# Hold margin at the data-retention voltage: sensitivities inferred from the most probable failure point

## Problem

A model six-transistor SRAM cell is held at a data-retention voltage of 0.35 V, which here means the standby supply at which the cell must keep its bit. The left node stores a zero. The access transistors are off and are assumed not to affect the hold margin. The four other transistors are numbered

1. left pull-down,
2. left pull-up,
3. right pull-down,
4. right pull-up.

Let $x_i$ be the deviation of the threshold-voltage magnitude of transistor $i$ from its mean. The $x_i$ are independent Gaussian variables with mean zero and known standard deviations $\sigma_i$. The hold margin of the stored state is

$$M=M_0+\sum_{i=1}^{4}S_i x_i ,\qquad M_0>0,$$

and the bit is lost when $M\le 0$. At least one $S_i$ differs from zero.

The following data are made for this exercise and rounded as data are.

**Search.** A circuit calculation looks for the mismatch of highest probability density at which the bit is lost. It returns $x_i^*$, each with an independent standard error $\delta x=$ 1 mV, rounding included.

| Transistor | $\sigma_i$ (mV) | $x_i^*$ (mV) |
|---|---|---|
| 1 | 24 | 66 |
| 2 | 30 | −34 |
| 3 | 24 | −33 |
| 4 | 30 | 69 |

**Spread.** The margins of $n=$ 2000 randomly drawn cells have a sample standard deviation $s=$ 21.2 mV. The margin readings contain an unknown common offset, so their mean is not used. The offset does not alter $s$.

**Count.** In a separate run, $K=$ 57 of $N=$ 2 × 10⁶ independent cells lose the bit.

The three runs are independent of each other.

(a) Derive the most probable failure point and the failure probability.  
(b) Infer $M_0$ and the four $S_i$ from the search and the spread.  
(c) Derive and evaluate the standard errors.  
(d) Predict the failure probability and test it against the count.

## Solution

### (a) From parameters to failure point [6 marks]

Introduce the scaled quantities

$$u_i=\frac{x_i}{\sigma_i},\qquad g_i=S_i\sigma_i,\qquad \sigma_M^2=\sum_i g_i^2=\sum_i S_i^2\sigma_i^2 .$$

The joint density of the mismatches is proportional to $\exp(-|\mathbf u|^2/2)$. The likeliest failing mismatch is therefore the failing point with the smallest $|\mathbf u|$. Failure requires $-\mathbf g\cdot\mathbf u\ge M_0$, and the Cauchy–Schwarz inequality gives

$$M_0\le-\mathbf g\cdot\mathbf u\le\sigma_M|\mathbf u| .$$

Hence every failing point obeys

$$|\mathbf u|\ge\beta,\qquad \beta=\frac{M_0}{\sigma_M}.$$

Equality requires $\mathbf u$ to be antiparallel to $\mathbf g$ and to lie on the boundary $M=0$. This fixes one point, $\mathbf u^*=-\beta\,\mathbf g/\sigma_M$, or in the original variables

$$x_i^*=-\frac{M_0S_i\sigma_i^2}{\sum_jS_j^2\sigma_j^2}.$$

The distance $\beta$ is measured in the scaled coordinates $u_i$ and has no unit.

A sum of independent Gaussian variables is Gaussian, so $M$ has mean $M_0$ and variance $\sigma_M^2$. With $\Phi$ the cumulative standard normal distribution,

$$P_{\rm fail}=P(M\le0)=\Phi(-\beta).$$

### (b) From failure point to parameters [6 marks]

Multiplying $M_0$ and all $S_i$ by one positive factor leaves every $x_i^*$ unchanged. The search therefore fixes the ratios $S_i/M_0$, and the spread must supply the scale. Estimate $\sigma_M$ by $s$. The length and direction of $\mathbf u^*$ are

$$\beta=\sqrt{\sum_i\left(\frac{x_i^*}{\sigma_i}\right)^2},\qquad n_i=\frac{x_i^*}{\beta\sigma_i}.$$

Since $\mathbf g=-\sigma_M\mathbf n$, the inverse relations are

$$M_0=\beta s,\qquad S_i=-\frac{s\,n_i}{\sigma_i}=-\frac{s\,x_i^*}{\beta\sigma_i^2}.$$

Five data thus determine five parameters. The scaled coordinates are $u_1^*=$ 2.75, $u_2^*=$ −1.13, $u_3^*=$ −1.38 and $u_4^*=$ 2.30. They give

- $\beta=$ 4.003,
- $M_0=$ 84.9 mV.

The fraction of the margin variance due to transistor $i$ is $g_i^2/\sigma_M^2=n_i^2$.

| Transistor | $S_i$ | Variance fraction $n_i^2$ |
|---|---|---|
| 1 | -0.607 | 0.472 |
| 2 | 0.200 | 0.080 |
| 3 | 0.303 | 0.118 |
| 4 | -0.406 | 0.330 |

A negative $S_i$ means that a larger threshold magnitude lowers the margin. Each $S_i$ has the sign opposite to that of $x_i^*$, because the likeliest failure moves every threshold in the direction that reduces $M$.

Substitution checks the result: $\sum_iS_ix_i^*=-\beta s\sum_in_i^2=-M_0$, so the inferred margin vanishes at the reported point.

### (c) Errors of the inferred parameters [8 marks]

The errors are propagated to first order, with the $\sigma_i$ taken as exact. The scaled coordinate $u_i^*$ has standard error $e_i=\delta x/\sigma_i$.

**Distance.** Differentiating the length of $\mathbf u^*$ gives $d\beta=\sum_in_i\,du_i^*$. For independent errors,

$$(\delta\beta)^2=\sum_in_i^2e_i^2 .$$

This yields $\delta\beta=$ 0.038.

**Spread.** For Gaussian margins, $(n-1)s^2/\sigma_M^2$ follows a chi-square distribution with $n-1$ degrees of freedom, whose variance is $2(n-1)$. The relative standard error of $s^2$ is therefore $\sqrt{2/(n-1)}$. To first order that of $s$ is half as large:

$$r=\frac{\delta s}{s}=\frac{1}{\sqrt{2(n-1)}} .$$

Here $r=$ 1.58 percent.

**Nominal margin.** The search and the spread are independent, so $M_0=\beta s$ gives

$$\left(\frac{\delta M_0}{M_0}\right)^2=\left(\frac{\delta\beta}{\beta}\right)^2+r^2 .$$

The result is $M_0=$ 84.9 ± 1.6 mV. The relative error of $\beta$ is 0.961 percent, smaller than $r$, so the spread contributes the larger part. The two parts become equal at a sample size

$$n_{\rm eq}=1+\frac{\beta^2}{2(\delta\beta)^2},$$

which is about 5400 cells.

The sample size $n$ is varied in the plot of the relative standard error of $M_0$ and its two parts, with the search data and $\delta x=$ 1 mV held fixed. The part from the spread falls with $n$ and crosses the constant part from the search at $n_{\rm eq}$. Beyond the crossing the total error levels off towards the part from the search, which further cells cannot reduce.

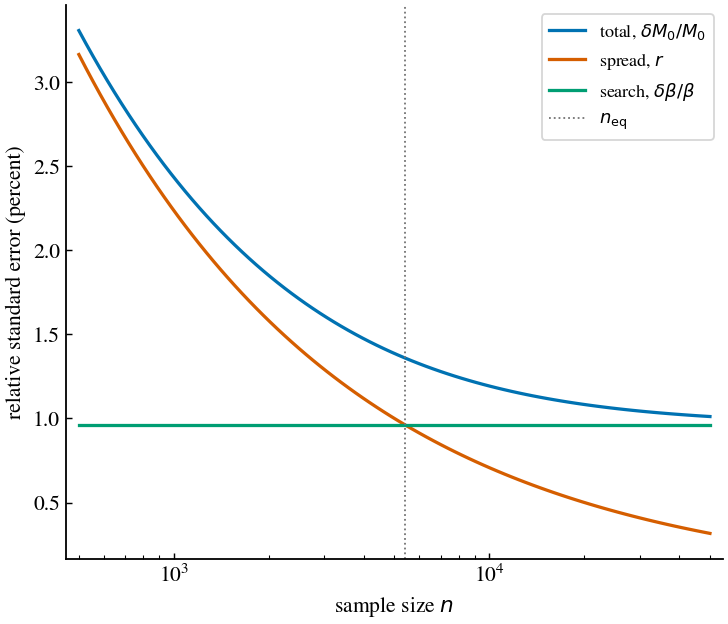

**Sensitivities.** The direction of $\mathbf u^*$ changes by

$$dn_i=\frac1\beta\sum_j(\delta_{ij}-n_in_j)\,du_j^* ,$$

where $\delta_{ij}$ is the Kronecker symbol. The matrix in brackets removes the component of $d\mathbf u^*$ along $\mathbf n$. An error along $\mathbf n$ thus changes $\beta$ and $M_0$ but no $S_i$, while an error across $\mathbf n$ changes the $S_i$ but neither $\beta$ nor $M_0$, to first order.

Squaring and summing the independent contributions gives

$$(\delta n_i)^2=\frac{1}{\beta^2}\left[(1-n_i^2)^2e_i^2+n_i^2\sum_{j\ne i}n_j^2e_j^2\right].$$

The remaining sum equals $(\delta\beta)^2-n_i^2e_i^2$, so the terms in $n_i^4$ cancel:

$$(\delta n_i)^2=\frac{(1-2n_i^2)e_i^2+n_i^2(\delta\beta)^2}{\beta^2}.$$

With $S_i=-s n_i/\sigma_i$ it follows that

$$(\delta S_i)^2=S_i^2r^2+\frac{s^2}{\sigma_i^2}(\delta n_i)^2 .$$

| Transistor | $S_i$ | $\delta S_i$ |
|---|---|---|
| 1 | -0.607 | 0.011 |
| 2 | 0.200 | 0.007 |
| 3 | 0.303 | 0.010 |
| 4 | -0.406 | 0.008 |

### (d) Failure probability and the independent count [5 marks]

The inferred distance gives $P_{\rm fail}=\Phi(-\beta)=$ 3.12 × 10⁻⁵. The derivative of $\Phi(-\beta)$ is minus the standard normal density, hence

$$\delta P_{\rm fail}=\frac{e^{-\beta^2/2}}{\sqrt{2\pi}}\,\delta\beta .$$

This equals 5.08 × 10⁻⁶, or 16 percent of $P_{\rm fail}$. A relative error of 0.961 percent in $\beta$ has thus grown by the factor 16.9.

The error of $s$ does not enter, because $\beta$ follows from the search alone. Computing $\beta$ as $M_0/s$ and treating the errors of $M_0$ and $s$ as independent would give

$$\delta\beta_{\rm wrong}=\beta\sqrt{\left(\frac{\delta M_0}{M_0}\right)^2+r^2},$$

that is, 0.097 instead of 0.038. This is too large: $M_0$ was obtained by multiplying by $s$, and the error of $s$ cancels in the quotient.

The predicted mean count is $NP_{\rm fail}=$ 62.4, with a standard error of 10.2 from the search. The observed count also fluctuates binomially with variance $NP_{\rm fail}(1-P_{\rm fail})$. Because the runs are independent, the difference $K-NP_{\rm fail}$ has the standard error

$$\sqrt{N^2(\delta P_{\rm fail})^2+NP_{\rm fail}(1-P_{\rm fail})},$$

which is 12.9. The observed difference is -5.4, smaller in magnitude than this standard error. The count therefore agrees with the inferred distance within one standard error.

This comparison tests $\beta$. It does not test the scale of $M_0$ and the $S_i$, since a common positive factor in all five leaves $P_{\rm fail}$ unchanged. That scale rests on the measured spread $s$.